The Dirac–Van Vleck vector model and the multiplet splitting of an s level

1. Premises and conventions

I want the energies of one s electron coupled to a partly filled shell lⁿ, that is, to n electrons of orbital angular momentum l. My route is to rewrite the Coulomb exchange energy as an operator on spins and then to diagonalise that operator by adding angular momenta. I use four premises.

(A) The electrons are non-relativistic fermions of spin ½. The Hamiltonian is a sum of one-electron operators h, which do not act on spin, and of pair repulsions v = e²/(4πε₀r₁₂), where r₁₂ is the distance between two electrons. Spin–orbit coupling and magnetic fields are left out.

(B) The electrons occupy fixed orthonormal spatial orbitals, the same for both spin directions and for all the states that I compare. A configuration specifies the number of electrons in each orbital (sections 2 to 4) or in each shell (from section 5 on). By energies I mean the eigenvalues of the Hamiltonian restricted to the states of one configuration. Mixing between configurations is left out.

(C) From section 5 on, h is spherically symmetric, and each orbital is a real radial function times a normalised spherical harmonic, with one radial function per shell. All shells other than the s shell and the l shell are closed and frozen. I represent them by a spherical, spin-independent part of h.

(D) For line strengths I suppose that an s electron is removed suddenly, with the other electrons left in their state. The amplitude for removal is the same for both spin directions and for all final levels, and I sum over the spin of the outgoing electron.

Spins are in units of ħ. A hat marks a spin vector operator, so that Ŝ² has the eigenvalue S(S+1). The labels p, q, u, w run over spatial orbitals φ, and μ, ν over the two spin directions. The operator c†_pμ creates an electron in orbital p with spin μ, and c_pμ removes it. The anticommutator of c_pμ with c†_qν is δ_pq δ_μν; two creation operators anticommute, and so do two removal operators. With the Coulomb integrals

⟨pq|uw⟩ = ∫∫ φ_p*(1) φ_q*(2) v φ_u(1) φ_w(2) d³r₁ d³r₂,   (1)

the Hamiltonian of premise (A) reads, in second quantisation,

H = Σ h_pu c†_pμ c_uμ + ½ Σ ⟨pq|uw⟩ c†_pμ c†_qν c_wν c_uμ,   (2)

where all orbital and spin labels are summed. Renaming the two integration variables shows that ⟨pq|uw⟩ = ⟨qp|wu⟩.

I call J_pq = ⟨pq|pq⟩ the direct integral and K_pq = ⟨pq|qp⟩ the exchange integral. To fix the sign of K_pq I introduce the overlap density η = φ_q* φ_p and its Fourier transform η̃(k) = ∫ η exp(−ik·r) d³r. By (1), K_pq is the double integral of η*(1) v η(2). The Fourier transform of v is e²/(ε₀k²), so the convolution theorem gives

K_pq = (e²/ε₀) ∫ |η̃(k)|² k⁻² d³k/(2π)³.   (3)

Hence K_pq is real, and it is positive unless the overlap density vanishes everywhere.

2. Two electrons and Dirac's identity

I put one electron in φ_p and one in a different orbital φ_q. The spatial functions of definite symmetry are

Φ± = [φ_p(1)φ_q(2) ± φ_q(1)φ_p(2)]/√2.

The whole state must change sign when the electrons are interchanged. So Φ₊ goes with the antisymmetric spin state, the singlet, and Φ₋ goes with the three symmetric spin states, the triplet. These four states span the configuration, and H does not connect them with one another because it does not act on spin.

In the expectation value of H the cross terms of h contain the overlap of φ_p with φ_q, which is zero. The cross terms of v give ±K_pq. With E₀ = h_pp + h_qq + J_pq I find

E(singlet) = E₀ + K_pq,   E(triplet) = E₀ − K_pq.   (4)

Let P₁₂ be the operator that interchanges the two spin labels. It is +1 on the triplet and −1 on the singlet. Each spin has ŝ² = 3/4, so squaring the total spin gives 2ŝ₁·ŝ₂ = S(S+1) − 3/2. This is ½ on the triplet (S = 1) and −3/2 on the singlet (S = 0). Adding ½ reproduces the eigenvalues of P₁₂ on a complete basis, which proves Dirac's identity

P₁₂ = ½ + 2ŝ₁·ŝ₂.   (5)

Both lines of (4) are therefore eigenvalues of one spin operator,

H = E₀ − K_pq P₁₂ = E₀ − K_pq (½ + 2ŝ₁·ŝ₂).   (6)

The spins have entered through antisymmetry, which ties the spin symmetry to the spatial symmetry. The coefficient K_pq is a Coulomb integral.

3. The vector model for N electrons

To extend (6) I need its operator form. For each orbital I define an occupation number and a spin,

n_p = Σ_μ c†_pμ c_pμ,   ŝ_p = ½ Σ_μν c†_pμ σ_μν c_pν,   (7)

where σ is the vector of Pauli matrices. The operator ŝ_p acts as a spin ½ on a singly occupied orbital. It gives zero on an empty orbital, and also on a doubly occupied one, since that pair is a singlet.

The matrix element of (5) between the spin states ⟨μ, μ′| and |ν, ν′⟩ is

δ_μν′ δ_μ′ν = ½ δ_μν δ_μ′ν′ + ½ σ_μν · σ_μ′ν′.   (8)

I multiply this by c†_pμ c_pν c†_qμ′ c_qν′ and sum over the four spin labels. On the left the deltas set μ′ = ν and ν′ = μ. On the right I recognise the operators (7):

Σ_μν c†_pμ c_pν c†_qν c_qμ = ½ n_p n_q + 2ŝ_p·ŝ_q.   (9)

Now I take the terms of (2) that belong to two different orbitals p and q and leave their occupations unchanged. The direct term has u = p and w = q. Its operator is c†_pμ c†_qν c_qν c_pμ. Moving the last factor through two others costs no sign, so the sum over spins is n_p n_q.

The exchange term has u = q and w = p. Its operator is c†_pμ c†_qν c_pν c_qμ. Since p ≠ q, the two middle factors anticommute. Interchanging them gives the left side of (9) with a minus sign:

Σ_μν c†_pμ c†_qν c_pν c_qμ = −(½ n_p n_q + 2ŝ_p·ŝ_q).   (10)

I have made no assumption about the occupations in deriving (10), so it holds whether each orbital is empty, singly occupied or doubly occupied.

Next I take N electrons in N different orbitals, labelled i = 1, …, N. The configuration has 2^N states, each obtained by applying one creation operator per orbital to the vacuum in a fixed order. Each ŝ_i is a product of two fermion operators and so commutes with the creation operators of the other orbitals. It therefore acts on the spin label of orbital i with no extra sign, and the configuration is a space of N spins ½.

By premise (B) I keep the terms of (2) that restore every occupation. In the one-electron part these are the terms with p = u. In the two-electron part the pair of orbitals filled must be the pair emptied. Terms that remove two electrons from one orbital give zero here, which leaves the direct and exchange terms. Each unordered pair occurs twice in (2), cancelling the factor ½. With n_i = 1 in (10) I obtain

H = E₀ − Σ(i<j) K_ij (½ + 2ŝ_i·ŝ_j) = E₀ − Σ(i<j) K_ij P_ij,   (11)

where now E₀ = Σ h_ii + Σ(i<j) J_ij. This is the Dirac–Van Vleck vector model. Its indices label orbitals, and P_ij interchanges the spins held in orbitals i and j. For N = 2 it reduces to (6).

4. The sum of all spin interchanges

Let Ŝ be the sum of the N spins. Squaring it gives

Ŝ² = 3N/4 + 2 Σ(i<j) ŝ_i·ŝ_j.

There are N(N−1)/2 pairs, and each contributes ½ through the constant in (5). On a state of total spin S, therefore,

Σ(i<j) P_ij = N(N−1)/4 + S(S+1) − 3N/4 = S(S+1) + N(N−4)/4.   (12)

For S = N/2 the right side is N(N−1)/2, the number of pairs. This is the required value, because a state with all spins parallel is unchanged by every interchange.

I now single out one electron, labelled 0, and call the other n electrons the parent. Suppose that electron 0 has the same exchange integral K with every parent orbital. Its part of (11) is then −KQ, where Q = Σ P_0i and i runs over the parent. The operator Q is the sum of all interchanges among n+1 spins minus the sum of those within the parent. I write S for the parent spin and S′ for the total spin, and apply (12) to both sums:

Q = S′(S′+1) − S(S+1) + [(n+1)(n−3) − n(n−4)]/4
  = S′(S′+1) − S(S+1) + (2n−3)/4.   (13)

For S ≥ ½, adding a spin ½ allows S′ = S + ½ and S′ = S − ½. The difference S′(S′+1) − S(S+1) is S + 3/4 in the first case and −S − 1/4 in the second. Thus

Q = n/2 + S for S′ = S + ½,   Q = n/2 − S − 1 for S′ = S − ½.   (14)

The two eigenvalues of −KQ differ by (2S+1)K.

I check (14) without the rules for adding spins, for a parent with S = n/2. Starting from all spins up, I reverse one. Let |a⟩ have the reversed spin in orbital 0, and let |b⟩ be the normalised sum of the n states that have it in a parent orbital. Each P_0i moves the reversed spin of |a⟩ into orbital i, so Q|a⟩ = √n |b⟩. If the reversed spin is in a parent orbital, one interchange moves it to orbital 0 and the other n−1 do nothing, so Q|b⟩ = √n |a⟩ + (n−1)|b⟩. The eigenvalues x of this 2 × 2 problem obey

x² − (n−1)x − n = (x − n)(x + 1) = 0.

They are n and −1, as (14) gives for S = n/2.

Two gaps remain before I can apply (14) to an atomic shell. I have supposed the exchange integrals to be equal. I have also supposed a fixed set of singly occupied parent orbitals, whereas a state of lⁿ can be a superposition of determinants and can contain doubly occupied orbitals. Section 5 closes the first gap and section 6 the second.

5. Coulomb integrals between an s orbital and an l shell

By premise (C) the orbitals are φ_s = R_s(r)/√(4π) and φ_m = R_l(r) Y_lm, with l ≥ 1 and m = −l, …, l. Each radial function obeys ∫ R² r² dr = 1. I use the multipole expansion

1/r₁₂ = Σ_kM [4π/(2k+1)] [r_<^k / r_>^(k+1)] Y_kM(1) Y_kM*(2),   (15)

in which r_< and r_> are the smaller and the larger of r₁ and r₂, the rank k runs over 0, 1, 2, …, and M runs from −k to k.

In the direct integral ⟨ms|m′s⟩ electron 2 has the spherical density φ_s². Its angular integral selects k = 0. The angular integral of electron 1 is then the overlap of Y_lm with Y_lm′, so

⟨ms|m′s⟩ = δ_mm′ F⁰,
F⁰ = [e²/(4πε₀)] ∫∫ R_l(r₁)² R_s(r₂)² (1/r_>) r₁² r₂² dr₁ dr₂.   (16)

In the exchange integral ⟨ms|sm′⟩ each electron carries one factor from the s orbital and one from the l shell. Orthonormality of the spherical harmonics gives the two angular integrals:

electron 1:   ∫ Y_lm* Y_kM dΩ/√(4π) = δ_kl δ_Mm/√(4π),
electron 2:   ∫ Y_kM* Y_lm′ dΩ/√(4π) = δ_kl δ_Mm′/√(4π).

Their product selects k = l and M = m = m′, and its factor 1/(4π) cancels the 4π in (15). What remains is

⟨ms|sm′⟩ = δ_mm′ K,   K = G^l(s,l)/(2l+1),   (17)

with the radial Slater integral

G^l(s,l) = [e²/(4πε₀)] ∫∫ ρ(r₁) ρ(r₂) [r_<^l / r_>^(l+1)] dr₁ dr₂,   ρ(r) = r² R_s(r) R_l(r).   (18)

The superscripts on F and G denote the multipole rank and are not powers. Both (16) and (17) are diagonal in m and independent of m. The exchange integrals are thus equal, as section 4 supposed. By (3), K is positive whenever the two radial functions overlap.

6. The multiplet-splitting theorem

I now keep n electrons in the l shell, distributed in any way, and n_s electrons in the s orbital. The terms of (2) that conserve both numbers are of three kinds. Those with all labels in the l shell form an operator H_l. Those with all labels equal to s form an operator H_s, which is h_ss for n_s = 1 and 2h_ss + J_ss for n_s = 2. The rest remove one electron from each shell and put one back into each. Each of these occurs twice in (2), so their sum is

V = Σ_mm′ Σ_μν [⟨ms|m′s⟩ c†_mμ c†_sν c_sν c_m′μ + ⟨ms|sm′⟩ c†_mμ c†_sν c_m′ν c_sμ].   (19)

Equations (16) and (17) set m′ = m and take the integrals outside the sum. The first term becomes F⁰ n n_s. To the second I apply (10), which holds for any occupations. With Ŝ = Σ_m ŝ_m for the spin of the l shell and ŝ for the spin of the s orbital, the restricted Hamiltonian is

H = H_l + H_s + F⁰ n n_s − K (½ n n_s + 2Ŝ·ŝ).   (20)

The coupling between the shells has now been expressed through their electron numbers and their total spins. Superpositions of determinants and doubly occupied orbitals are included, which closes the second gap.

By (A) and (C), H_l is unchanged by rotations of space and, separately, by rotations of spin. Its eigenstates therefore fall into terms, each with an orbital angular momentum L, a spin S, an energy E_P and (2L+1)(2S+1) states. I choose one term as the parent and set n_s = 1. The components of Ŝ commute with H_l and with the orbital angular momentum, and they turn the states of a term into states of the same term. So (20) does not connect different parents, even when two of them share L and S.

Within one parent it remains to diagonalise 2Ŝ·ŝ. Squaring the total spin Ŝ + ŝ gives

2Ŝ·ŝ = S′(S′+1) − S(S+1) − 3/4,   (21)

which is S for S′ = S + ½ and −(S+1) for S′ = S − ½. With the abbreviation E_c = E_P + h_ss + nF⁰, the two energies are

E(S + ½) = E_c − K (n/2 + S),
E(S − ½) = E_c − K (n/2 − S − 1).   (22)

The brackets are the eigenvalues (14) that I found from the sum of interchanges. Subtracting, and inserting K from (17), I arrive at Van Vleck's multiplet-splitting theorem:

ΔE = E(S − ½) − E(S + ½) = (2S+1) G^l(s,l)/(2l+1).   (23)

It holds under premises (A) to (C) for every term of lⁿ with S ≥ ½. A parent with S = 0 gives the single level S′ = ½. Since K is positive, the level of higher spin lies lower. The quantities E_P, h_ss and F⁰ have cancelled, so for given radial functions the splitting depends on the parent through S and not through L or n.

The s electron adds no orbital angular momentum, so both levels have the L of the parent. Their degeneracies are g = (2L+1)(2S′+1). I use the subscripts + and − for S′ = S + ½ and S′ = S − ½:

g₊ = (2L+1)(2S+2),   g₋ = (2L+1)(2S),   g₋/g₊ = S/(S+1).   (24)

Their sum is 2(2L+1)(2S+1), the number of states of the parent times the two states of the s electron.

The operator −2KŜ·ŝ shifts the two levels by −KS and +K(S+1). The weighted sum of these shifts is proportional to −(2S+2)S + 2S(S+1), which is zero. The mean energy, weighted by degeneracy, is therefore Ē = E_c − nK/2, and

E(S + ½) = Ē − KS,   E(S − ½) = Ē + K(S+1).   (25)

7. Removing an electron from a closed s shell

I take as the initial state a parent term together with a full s shell, lⁿs². Here n_s = 2 and ŝ gives zero, so (20) assigns one energy to all states of the term:

E_in = E_P + 2h_ss + J_ss + 2nF⁰ − nK.

Removing one s electron leaves the configuration lⁿs¹, which I have just solved. The binding energy of a line is the final energy minus the initial energy, E(S′) − E_in. There are thus two lines, separated by ΔE of (23), and the line of lower spin has the higher binding energy.

For their strengths I need the projectors on the two levels. Within the parent term the operator 2Ŝ·ŝ has the two eigenvalues S and −(S+1), so the projectors are

Π₊ = (S + 1 + 2Ŝ·ŝ)/(2S+1),   Π₋ = (S − 2Ŝ·ŝ)/(2S+1).   (26)

Substituting the eigenvalues shows that each is 1 on its own level and 0 on the other.

Let χ be any normalised state of the parent term. Removing an s electron of one spin direction leaves, up to a sign, the product state |χ, μ⟩ in which the remaining s electron has the opposite direction μ. By premise (D) the strength of a line is proportional to the squared projection of this state on the level, summed over both directions:

W± = Σ_μ ⟨χ, μ|Π±|χ, μ⟩.

The part containing Ŝ·ŝ is proportional to ⟨χ|Ŝ|χ⟩ · Σ_μ ⟨μ|ŝ|μ⟩. It vanishes because the Pauli matrices have zero trace. The constant part is counted twice, which gives

W₊ = 2(S+1)/(2S+1),   W₋ = 2S/(2S+1),   W₋/W₊ = S/(S+1).   (27)

The two strengths add up to 2, the number of s electrons available. Under (A) to (D) their ratio equals the degeneracy ratio (24). The state χ has dropped out, so the ratio is the same for any orientation of the parent spin.

8. Numerical illustration: the 4s level of a model gadolinium site

I take a gadolinium site in a model gate oxide and treat it as a spherical ion obeying (A) to (D). The host enters through the assumed occupation and radial functions and in no other way, so the numbers hold equally for a site in gadolinium metal that is given the same assumptions.

I assume the open shell 4f⁷, so that l = 3 and n = 7, and I assume its term of highest spin, S = n/2 = 3.5. Seven electrons with spin up occupy each of the seven values of m once. There is one such state and its values of m add up to zero, so L = 0. In term notation, with the spin multiplicity as a left superscript and the letter S standing for L = 0, the parent is ⁸S. Removing a 4s electron gives ⁹S, with S′ = 4, and ⁷S, with S′ = 3. Equations (23) and (27) become

ΔE = (2S+1)K = (8/7) G³(4s,4f),   W₋/W₊ = 7/9.   (28)

For the radial functions I assume hydrogen-like forms of principal quantum number 4, with assumed effective charges Z_s = 32 and Z_f = 24. With a₀ the Bohr radius, κ_s = Z_s/(4a₀) and κ_f = Z_f/(4a₀), the normalised functions are

R_s(r) = 2 κ_s^(3/2) exp(−κ_s r) Σ_j b_j (κ_s r)^j,
R_f(r) = (2κ_f)^(9/2) r³ exp(−κ_f r)/√(8!),   (29)

where j runs from 0 to 3 and b₀ = 1, b₁ = −3, b₂ = 2, b₃ = −1/3. Their mean radii are 6/κ_s and 9/(2κ_f). The assumed charges make these equal, at 0.397 Å.

To evaluate (18) I set λ = κ_s + κ_f, t = κ_s/λ and x = λr. The radial overlap density is then

ρ = λ A Σ_j b_j t^j x^(5+j) exp(−x),   A² = 2¹¹ t³ (1−t)⁹/8!.

The integrand of (18) is symmetric in r₁ and r₂, so I integrate over r₂ > r₁ and double the result. With x = λr₁ and y = λr₂ the radial kernel is λx³/y⁴. The factor λ² from the two densities cancels against the two differentials, leaving

G³ = [e²λ/(4πε₀)] · 2A² · D,   D = Σ_jk b_j b_k t^(j+k) I_jk,   (30)

where j and k both run from 0 to 3 and

I_jk = ∫(0 to ∞) dx x^(8+j) exp(−x) ∫(x to ∞) dy y^(k+1) exp(−y).

Repeated integration by parts turns the inner integral into (k+1)! exp(−x) times the sum of x^p/p! over the integers p from 0 to k+1. Each remaining integral is a power of x times exp(−2x), which gives a factorial divided by a power of 2:

I_jk = (k+1)! Σ(p = 0 to k+1) (8+j+p)!/[p! 2^(9+j+p)].   (31)

The assumed charges give t = 0.5714, e²λ/(4πε₀) = 381.0 eV, 2A² = 9.246 × 10⁻⁶ and D = 3070. From (30) and (17),

G³(4s,4f) = 10.81 eV,   K = G³/7 = 1.545 eV.

By (25) and (27), the ⁹S line lies KS = 5.41 eV below the mean binding energy and carries 9/16 of the 4s strength. The ⁷S line lies K(S+1) = 6.95 eV above the mean and carries 7/16. The 4s splitting of this model gadolinium site is

ΔE = E(⁷S) − E(⁹S) = 12.36 eV.

Equation (30) ties the splitting to the assumed charges, so I plot ΔE and the positions (25) of the two lines relative to their mean against Z_s, holding Z_f = 24 and S = 3.5 fixed. The two shifts keep a constant ratio, while their size follows the exchange integral, which falls when the 4s function is either much more diffuse or much more compact than the 4f function. The assumed Z_s = 32, at which the mean radii are equal, lies on the rising side of the maximum, so the value of 12.36 eV is sensitive to this choice.

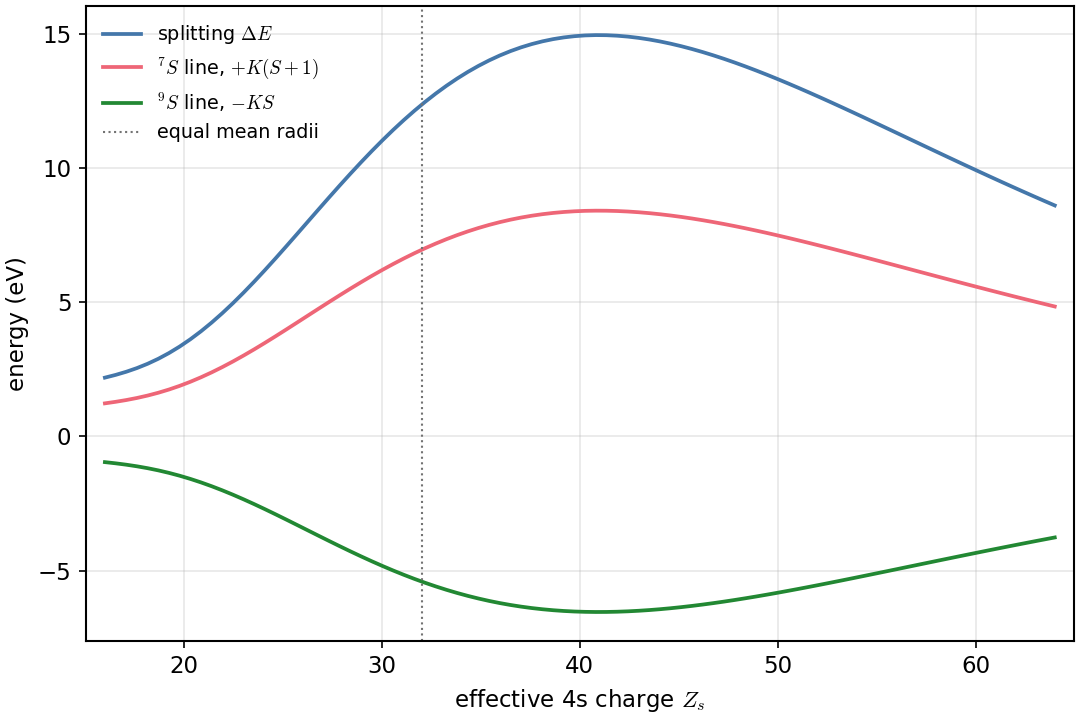

